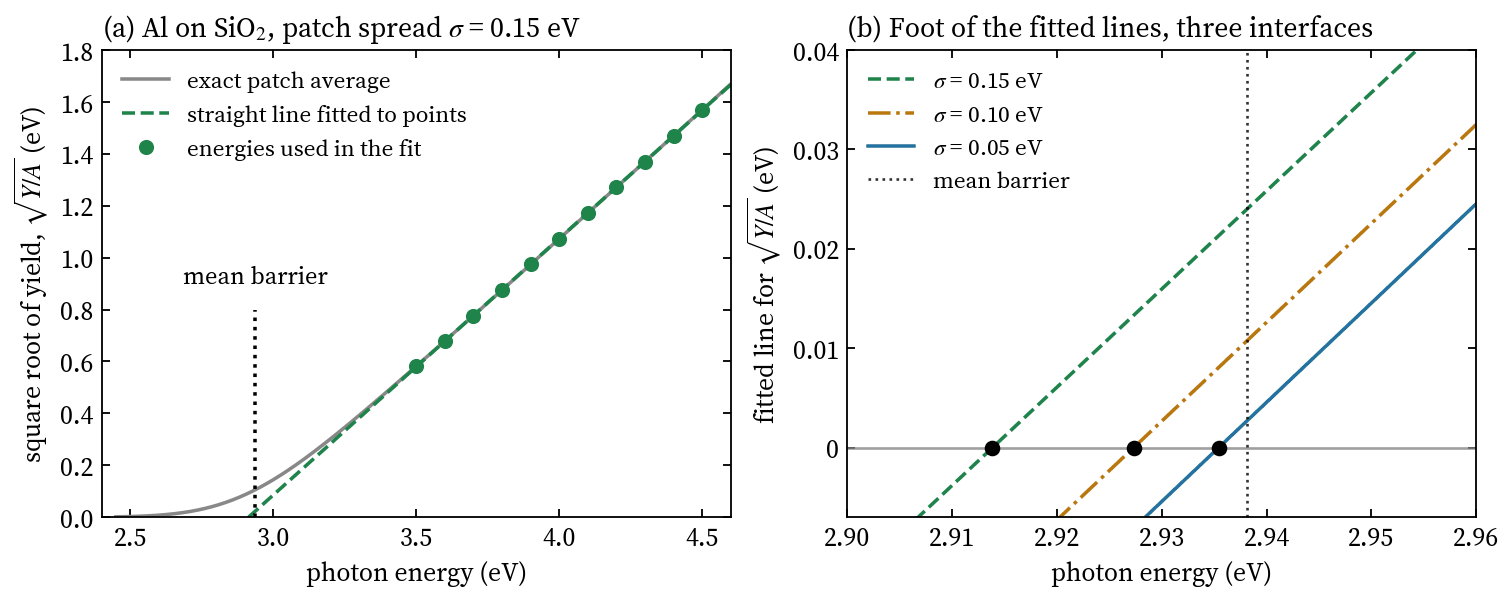

Many of us trust a photoemission barrier once the square-root plot is straight. Look at the green points on the left: you could lay a ruler along them. Now follow the dashed line down to zero, and move to the right panel, where that foot is magnified. The green line reaches zero to the left of the dotted mean barrier. Read off how far.

This is a model of aluminium on silicon dioxide. The interface has patches whose barriers scatter around the mean with a Gaussian spread $\sigma$. Each patch yields $A$ times the square of its excess energy, with the same constant $A$ throughout.

Let $x$ be the photon energy minus the mean barrier. Well above threshold, averaging the squares gives $Y/A \simeq x^2+\sigma^2$: low patches gain more than high ones lose. The root is then about $x+\sigma^2/2x$.

Put in $\sigma=0.15$ eV. At the first green point, $x\approx0.56$ eV and the lift is 0.020 eV. At the last, $x\approx1.56$ eV and it is only 0.007 eV. So the line is raised, and it is also tilted, losing 0.013 in slope. Carry it back to $x=0$ and its height is $0.020+0.013\times0.56\approx0.027$ eV. Check that where the green line meets the dotted one. The fit to all eleven points sits slightly lower than this two-point estimate.

Now test the $\sigma^2$. Take the gap between the green line's black dot and the dotted line, and divide it by nine. You should land on the gap for blue, whose spread is a third as large.

In a real device $A$ may drift with energy. A rise of 10 per cent per eV would outweigh even the green shift and push the intercept above the mean.

Why does the plot give no warning? Double $x$, and the curvature falls roughly eightfold, but the tangent's intercept error only halves. Straightness arrives long before accuracy.